**Local convergence of self-consistent field iterations with level shift or damping**

Close to a solution, a self-consistent field (SCF) iteration with a fixed level shift or fixed damping multiplies the error, to first order, by a fixed matrix. This guide derives that matrix for both methods, then evaluates it for a model donor-acceptor pair. At each "Predict" line, stop and write down your answer before reading on.

**1. Premises and conventions**

We treat closed-shell Hartree-Fock theory (RHF) in a finite, real, orthonormal basis. P is the projector on the doubly occupied orbitals, so P² = P. Two-electron integrals are written (pq|rs), with orbitals p and q belonging to the same electron. The Fock matrix is

F[P] = h + G[P], G[P]_pq = Σ_rs P_rs [2(pq|rs) − (pr|qs)],

and the energy is

E[P] = 2 Tr hP + Tr P G[P].

Let P* be a solution. We use the orbitals that diagonalise F* = F[P*]: i, j are occupied, a, b are virtual, and the orbital energies are ε. The symbol b standing alone, outside an index, is the level shift. Define the diagonal matrix

Ω_ai,ai = ε_a − ε_i,

and assume that all its entries are positive.

The level-shifted iteration forms

H[P] = F[P] + b(1 − P)

from the current projector. The next projector belongs to the lowest eigenvectors of H[P], as many as there are occupied orbitals. At the solution this raises the virtual levels by b and leaves the occupied ones in place. We require Ω + b to be positive, so that P* is reproduced.

**2. Which errors are of first order?**

Write P = P* + δP, and let x_ai = δP_ai = δP_ia be the error between virtual and occupied orbitals.

Predict: can the occupied-occupied block of δP also be of first order?

Insert P into P² = P:

δP = P*δP + δP P* + (δP)².

In the occupied-occupied block, both linear terms on the right equal δP_oo. In the virtual-virtual block, both vanish. To leading order this gives

δP_oo = −xᵀx, δP_vv = x xᵀ.

Both blocks are of second order. The numbers x_ai are therefore a complete set of local coordinates for the projector.

**3. How the Fock matrix responds**

G is linear, so we insert the first-order error. Each x_bj enters twice, as δP_bj and as δP_jb:

δF_ai = Σ_bj x_bj [2(ai|bj) − (ab|ij) + 2(ai|jb) − (aj|ib)].

For real orbitals (ai|jb) = (ai|bj), hence

δF_ai = (Kx)_ai, K_ai,bj = 4(ai|bj) − (ab|ij) − (aj|ib).

This coupling matrix K is symmetric, because exchanging the pairs ai and bj leaves each term unchanged.

Predict: which combination of Ω and K measures the curvature of the energy?

The permutation symmetry of the integrals gives Tr A G[B] = Tr B G[A] for symmetric A and B. Therefore

E − E* = 2 Tr F*δP + Tr δP G[δP].

The first term needs the second-order blocks of section 2. It gives 2 Σ_ai (ε_a − ε_i) x_ai². The second term is 2 Σ_ai x_ai (Kx)_ai to leading order. With ⟨x,y⟩ = Σ_ai x_ai y_ai,

E − E* = 2⟨x, (Ω + K)x⟩ + higher orders.

We call A = Ω + K the orbital Hessian; the conventional factor from the second derivative is left out. From here on we assume that A is positive definite, so the solution is a strict local minimum with respect to real closed-shell rotations.

**4. One level-shifted step**

The matrix to be diagonalised has changed by δH = δF − b δP. Its virtual-occupied part is

δH_ai = ((K − b)x)_ai.

Predict: what sign does the shift give to the next error?

The new projector P′ commutes with H[P]. Let x′ be its first-order error. The first-order part of [H[P], P′] = 0 is

[H*, δP′] + [δH, P*] = 0.

Take the element between a and i. H* has eigenvalues ε_a + b and ε_i there, while P* gives 0 on a and 1 on i:

(ε_a + b − ε_i) x′_ai + δH_ai = 0.

Solving for x′,

x′ = (Ω + b)⁻¹(b − K)x.

Since b − K = (Ω + b) − (Ω + K), this is

**x′ = M_b x, M_b = 1 − (Ω + b)⁻¹(Ω + K).**

The commutator argument needs the gap between occupied and virtual levels, but it needs no separation within either group. Degenerate occupied orbitals are therefore covered.

**5. When does the shifted iteration converge?**

The map from one projector to the next is smooth near P* because the shifted gap is positive. Its local behaviour follows from the eigenvalues μ of M_b. If all have magnitude below 1, sufficiently small errors tend to zero. If one has magnitude above 1, the solution is an unstable fixed point. The largest magnitude is the asymptotic convergence factor ρ.

Predict: M_b need not be symmetric. Can its eigenvalues be complex?

Put B = Ω + b, which is diagonal and positive. Then M_b is similar to the symmetric matrix

1 − B^(−1/2) A B^(−1/2).

Its eigenvalues are therefore real. Write μ = 1 − ν, where ν runs over the eigenvalues of B^(−1/2) A B^(−1/2). Positive definite A makes every ν positive, so every μ is below 1. The other bound, μ > −1, means ν < 2 for all ν. This holds exactly when 2B − A is positive definite:

Ω − K + 2b positive definite.

A sufficiently large b satisfies this condition. The shift thus removes divergence caused by eigenvalues below −1.

Predict: does a still larger shift keep improving the factor?

As b grows, b B⁻¹ tends to the unit matrix, so the eigenvalues bν tend to the eigenvalues λ of A. Consequently

μ = 1 − λ/b + O(1/b²).

For large b all μ are positive, and the greatest belongs to the smallest λ:

**ρ = 1 − λ_min(Ω + K)/b + O(1/b²).**

The factor approaches 1, so an excessive shift makes convergence slow. The softest direction of the energy surface sets the pace.

**6. Damping instead of a shift**

Now set b = 0 and mix density matrices with a parameter α > 0:

P_next = (1 − α)P + α P_out.

Here P_out is the projector obtained by diagonalising F[P].

Predict: is the mixed matrix still a projector?

In general it is not, since a weighted sum of two projectors need not be idempotent. The diagonal blocks of the error can then be of first order. Collect them in y, and let Ly be their contribution to δF_ai. Section 4 with b = 0 gives the output error

x_out = −Ω⁻¹(Kx + Ly).

P_out is a projector, so by section 2 its diagonal blocks have no first-order error. Mixing gives

x′ = [1 − α(1 + Ω⁻¹K)]x − αΩ⁻¹Ly,
y′ = (1 − α)y.

The second line does not contain x. The complete iteration matrix is block triangular, and its eigenvalues are those of its two diagonal blocks:

- the trivial factor 1 − α, for the diagonal blocks of the density error;
- the eigenvalues of the nontrivial part **M_α = 1 − α(1 + Ω⁻¹K)**.

Since 1 + Ω⁻¹K = Ω⁻¹A, the argument of section 5 shows that its eigenvalues τ are real and positive. Local convergence requires |1 − α| < 1 and |1 − ατ| < 1 for every τ. Both hold when 0 < α < 2 and α < 2/τ_max.

**7. A single rotation**

Let there be one occupied orbital i and one virtual orbital a, with gap Δ = ε_a − ε_i. Define the Coulomb integral J_ia = (ii|aa) and the exchange integral K_ia = (ia|ia). The latter carries two orbital labels and must not be confused with the matrix K.

Predict: what becomes of the three terms in the coupling matrix?

Setting b = a and j = i in the orbital labels,

k = 4(ai|ai) − (aa|ii) − (ai|ia) = 3K_ia − J_ia.

The two iteration matrices become numbers:

**level shift: μ = (b − k)/(Δ + b),**
**damping: μ = 1 − α(1 + k/Δ), beside the trivial factor 1 − α.**

With Δ + k > 0 and Δ + b > 0, the shifted iteration converges locally when

b > (k − Δ)/2.

The derivative dμ/db = (Δ + k)/(Δ + b)² is positive. As b increases, μ rises through zero at b = k and then approaches 1. At b = k the first-order error vanishes in one step.

**8. Numerical illustration: a model donor-acceptor pair**

Consider a model pair with one acceptor orbital A and one donor orbital D, sharing two electrons. The orbitals are real and orthonormal. All parameters in this paragraph are assumed: a site-energy difference h_DD − h_AA = δ = 0.4 eV, a coupling h_AD = −t with t = 0.05 eV, a repulsion U = 0.6 eV between two electrons on the same site, and a separation R = 2 nm.

The repulsion between the sites is modelled as that of point charges in a medium with the static dielectric constant of silicon, ε_r = 11.7 (compiled value at 300 K, Ioffe Institute):

γ = e²/(4πε₀ε_r R) = 0.0615 eV.

The nonzero two-electron integrals are (AA|AA) = (DD|DD) = U and (AA|DD) = (DD|AA) = γ. All others are set to zero.

*Finding the solution.* Write

i = cos χ A + sin χ D, a = −sin χ A + cos χ D,

with C = cos 2χ and S = sin 2χ. Inserting P_AA = cos²χ, P_DD = sin²χ and P_AD = cos χ sin χ = S/2 into the Fock matrix gives

F_DD − F_AA = δ − (U − 2γ)C, F_AD = −t − γS/2.

Predict: which matrix element must vanish at the solution?

It is F_ai = (S/2)(F_DD − F_AA) + C F_AD. Multiplying by 2 and collecting terms,

δS − (U − γ)SC − 2tC = 0.

The left side is −2t at 2χ = 0 and δ at 2χ = π/2, so a root lies between. The calculation gives 2χ = 0.924 rad, with 2cos²χ = 1.60 electrons on the acceptor orbital.

*Gap and coupling.* The difference F_aa − F_ii is

Δ = C[δ − (U − 2γ)C] + S(2t + γS) = 0.187 eV.

The charge distribution of the product ia is −S/2 on A and +S/2 on D. Therefore

K_ia = (U − γ)S²/2 = 0.171 eV.

Those of ii and aa are (cos²χ, sin²χ) and (sin²χ, cos²χ), which gives

J_ia = γ + K_ia = 0.233 eV.

Hence k = 3K_ia − J_ia = 0.281 eV. The Hessian Δ + k = 0.468 eV is positive, so this solution is a local minimum.

Predict: will the plain iteration, without shift or damping, find it?

Its factor is −k/Δ = −1.51. The magnitude exceeds 1, and the sign alternates. A small error grows while charge swings between donor and acceptor from step to step.

*Level shift.* The threshold is (k − Δ)/2 = 0.0473 eV. Two shifts above it give:

- b = 0.4 eV: μ = 0.202, or 1.44 steps per tenfold reduction of the error in the linearised iteration;
- b = 4 eV: μ = 0.888, or 19.4 steps per tenfold reduction. The large-shift formula 1 − (Δ + k)/b gives 0.883.

Step counts follow from |μ|ⁿ = 1/10, that is, n = ln 10/(−ln|μ|), and are left unrounded.

The plot below shows the level-shift factor μ against b on a logarithmic axis, with Δ = 0.187 eV and k = 0.281 eV held fixed. The curve crosses −1 at the threshold, where local convergence sets in, and passes through zero at b = k. Beyond that it climbs towards 1, so a larger shift only slows the iteration.

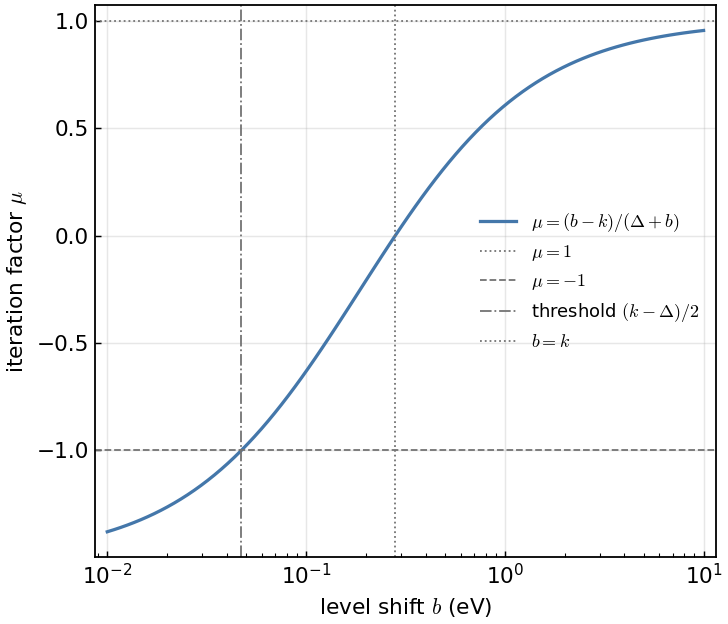

*Damping.* For α = 0.5, the nontrivial factor is −0.253 and the trivial factor is 0.500. The trivial factor has the larger magnitude here, so it sets the asymptotic convergence factor of the full density matrix.

For this model pair, both methods turn a divergent iteration into a convergent one. Raising the shift from 0.4 eV to 4 eV keeps the convergence but slows it.